Dear colleague,

For your undoped AlAs–GaAs superlattice, the arsenic pressure that best preserves the layers is a finite one. In the two-path model below, raising the pressure slows layer interdiffusion up to an optimum and speeds it up beyond. I set out first a tempting argument that misses this, then its repair and the cost of the mistake.

## Premises and conventions

Aluminium and gallium exchange places on the group-III sublattice. Two native defects carry them: the triply negative vacancy $V_{\rm III}^{3-}$ and the doubly positive interstitial $I_{\rm III}^{2+}$. I use these premises:

- The temperature is fixed, and the defects are dilute and in equilibrium with the vapour throughout the stack.
- The vapour is ideal, and its arsenic pressure is stated as that of As$_4$. I write $P=P_{\rm As_4}/P^\circ$ with $P^\circ=$ 1 atm, so $P$ is a pure number.
- The stack is treated as one averaged medium with one intrinsic density $n_i$. Carriers obey $np=n_i^2$, and $u=n/n_i$.
- Each path contributes to the interdiffusion coefficient $D$ in proportion to its defect concentration, and the two contributions add. $D$ does not depend on the local aluminium fraction.

In the undoped stack I let electrons and holes alone set the charge balance. Then $n=p=n_i$, so $u=1$. I keep $u$ in the formulas because it shows what doping would change.

For numbers, take a model superlattice of period $\Lambda=$ 20 nm, annealed for $t=$ 2 × 10⁵ s in a furnace that allows As$_4$ pressures up to 4 atm. The two path strengths, defined as the contributions to $D$ at $P=1$ and $u=1$, are assumed: $a=$ 4 × 10⁻¹⁹ cm²/s for vacancies and $b=$ 4 × 10⁻²⁰ cm²/s for interstitials. All numerical results below therefore belong to this model.

## A wrong attempt

**The following argument is wrong. Its conclusion should not be used.**

> *Line 1.* Arsenic leaving the crystal frees group-III atoms, which become interstitials:
> $$\mathrm{III_{III}}+\mathrm{As_{As}}\rightleftharpoons I_{\rm III}^{0}+\tfrac14\,\mathrm{As_4}(g).$$
> Mass action gives $[I_{\rm III}^0]\propto P^{-1/4}$. Capture of two holes adds a factor $p^2\propto u^{-2}$.
>
> *Line 2.* More arsenic therefore always suppresses disordering, and
> $$D=b\,P^{-1/4}u^{-2}.$$
>
> *Line 3.* This $D$ falls steadily with $P$, so the best anneal uses the highest pressure the furnace allows. With $u=1$ and 4 atm, the interdiffusion coefficient is 2.83 × 10⁻²⁰ cm²/s.

## The symptom

Let the pressure grow in Line 2: $D$ tends to zero, as if enough arsenic could freeze the group-III sublattice. Now compare this with the reaction in which a group-III atom leaves its site and becomes an interstitial,

$$\mathrm{III_{III}}+e^-\rightleftharpoons V_{\rm III}^{3-}+I_{\rm III}^{2+}.$$

The charge is $-1$ on both sides, and no arsenic appears. Mass action therefore gives

$$[V_{\rm III}^{3-}]\,[I_{\rm III}^{2+}]\propto u,$$

with a factor that is independent of $P$. If pressure drives the interstitial concentration down, it must drive the vacancy concentration up by the same factor. A growing population of mobile vacancies contradicts a vanishing $D$.

The contradiction also has a form you can test with two anneals at neighbouring pressures. Line 2 demands a logarithmic slope $d\ln D/d\ln P=-1/4$ at every pressure. A positive slope anywhere refutes it.

## The faulty line

Line 1 is sound: it describes interstitials correctly. The fault is in Line 2, which takes the response of one defect for the response of the whole interdiffusion coefficient. The missing vacancy path follows from

$$\tfrac14\,\mathrm{As_4}(g)\rightleftharpoons \mathrm{As_{As}}+V_{\rm III}^{0},
\qquad
V_{\rm III}^{0}+3e^-\rightleftharpoons V_{\rm III}^{3-}.$$

The first reaction adds a lattice pair whose arsenic site is filled and whose group-III site is empty. It gives $[V_{\rm III}^0]\propto P^{1/4}$. The second supplies the factor $n^3\propto u^3$.

## The mended derivation

Adding both paths gives

$$D(P)=a\,P^{1/4}u^3+b\,P^{-1/4}u^{-2}.$$

Call the two terms $D_V$ and $D_I$. Their product is

$$D_VD_I=ab\,u,$$

which does not contain the pressure. This is the constraint found above from the exchange reaction, now expressed in diffusion coefficients. Since

$$D_V+D_I=2\sqrt{D_VD_I}+\left(\sqrt{D_V}-\sqrt{D_I}\right)^2,$$

the sum is smallest when the two terms are equal. Hence

$$\boxed{D_{\min}=2\sqrt{ab\,u}}$$

The equality of the terms fixes the pressure:

$$a\,P^{1/4}u^3=b\,P^{-1/4}u^{-2}
\quad\Rightarrow\quad
P^{1/2}=\frac{b}{a}\,u^{-5},$$

and squaring gives

$$\boxed{P_*=\left(\frac ba\right)^2u^{-10}}$$

At this pressure vacancies and interstitials each carry half of the interdiffusion. The derivative confirms the directions on either side:

$$P\,\frac{dD}{dP}=\frac14\,(D_V-D_I).$$

Below $P_*$ the interstitial term is the larger, and added arsenic does suppress disordering. Above $P_*$ the vacancy term is the larger, and added arsenic promotes it.

The whole pressure dependence can be written relative to the optimum. At $P_*$ both terms equal $D_{\min}/2$; away from it they scale as $(P/P_*)^{1/4}$ and $(P/P_*)^{-1/4}$. Therefore

$$\frac{D(P)}{D_{\min}}=\cosh\!\left[\frac14\ln\frac{P}{P_*}\right],
\qquad
\frac{d\ln D}{d\ln P}=\frac14\tanh\!\left[\frac14\ln\frac{P}{P_*}\right].$$

A pressure too high by some factor costs as much as a pressure too low by the same factor.

## The size of the error in your superlattice

With $u=1$, the optimum reduces to $P_*=(b/a)^2$ and the minimum to $D_{\min}=2\sqrt{ab}$. The assumed strengths give an optimum As$_4$ pressure of 0.0100 atm and a minimum of 2.53 × 10⁻¹⁹ cm²/s.

To translate $D$ into surviving layers, expand the composition profile in harmonics of the period. For constant $D$, the diffusion equation makes the first harmonic decay as

$$\frac{A(t)}{A(0)}=\exp\!\left(-\frac{4\pi^2Dt}{\Lambda^2}\right).$$

The three cases compare as follows.

| Case | As$_4$ pressure (atm) | $D$ (cm²/s) | $A(t)/A(0)$ |
|---|---:|---:|---:|
| Wrong prediction | 4 | 2.83 × 10⁻²⁰ | 0.946 |
| Both paths, same pressure | 4 | 5.94 × 10⁻¹⁹ | 0.310 |
| Both paths, optimum pressure | 0.0100 | 2.53 × 10⁻¹⁹ | 0.607 |

There are two separate errors here. The first is in the prediction. At a given pressure, the ratio of the full coefficient to the one in Line 2 is

$$\frac{D_V+D_I}{D_I}=1+\sqrt{\frac{P}{P_*}}.$$

At the furnace limit this equals 21, the factor by which the attempt underestimates $D$. Its predicted value even lies below $D_{\min}$, which no pressure can achieve in the two-path model.

The second error is in the advice. Annealing at the furnace limit instead of at $P_*$ multiplies the actual $D$ by 2.35. The logarithm of the surviving amplitude is multiplied by the same factor. The local slope there is $d\ln D/d\ln P=$ 0.226, opposite in sign to the slope required by Line 2.

The full coefficient $D$ falls to a minimum where the vacancy and interstitial contributions cross, then rises towards the furnace limit, while the interstitial term alone, which is Line 2, keeps falling. The curves show the undoped stack, $u=1$, with the assumed strengths $a=$ 4 × 10⁻¹⁹ cm²/s and $b=$ 4 × 10⁻²⁰ cm²/s held fixed.

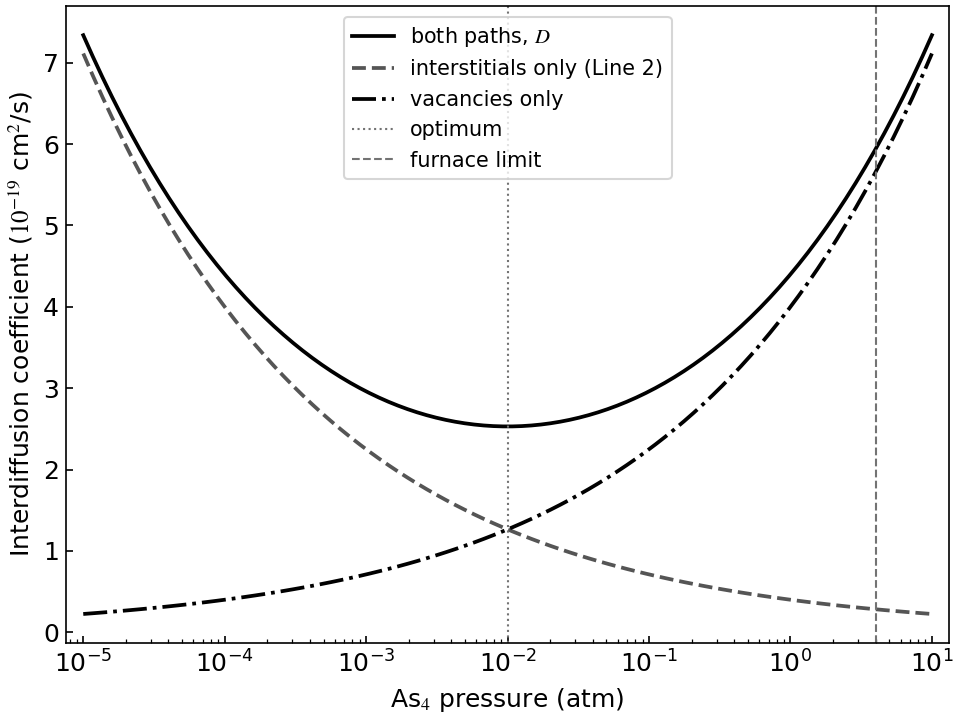

## Finding the optimum from your anneals

You can determine $a$ and $b$ without assuming them. At fixed temperature, anneal identical undoped pieces at several arsenic pressures and obtain each coefficient from

$$D=\frac{\Lambda^2}{4\pi^2t}\ln\frac{A(0)}{A(t)}.$$

Multiplying the two-path law at $u=1$ by $P^{1/4}$ gives

$$D\,P^{1/4}=a\,P^{1/2}+b.$$

Plot $DP^{1/4}$ against $P^{1/2}$. The slope is $a$, the intercept is $b$, and the optimum is $P_*=(\text{intercept}/\text{slope})^2$. Line 2 would make this plot horizontal, so a positive slope reveals the vacancy path directly.

The pressure need not be set exactly. If you accept a fractional increase $\delta$ above $D_{\min}$, the hyperbolic form allows pressures from $P_*/F$ to $P_*F$, where

$$F=\exp\!\left[4\,\mathrm{arcosh}(1+\delta)\right].$$

For $\delta=$ 0.1, $F=$ 5.90.

Do not carry the undoped setting over to a doped stack, however. At the same temperature and with the same $a$ and $b$, uniform n-type doping to $u=$ 2 lowers the optimum pressure by a factor of 1024 and raises the minimum coefficient by a factor of 1.41. Doping to $u<1$ moves both in the opposite direction: the optimum pressure rises and the minimum coefficient falls.

For the undoped superlattice, then, choose the pressure at which the two paths contribute equally. Raising it further removes interstitials, but the vacancies it creates add more to $D$ than the lost interstitials take away.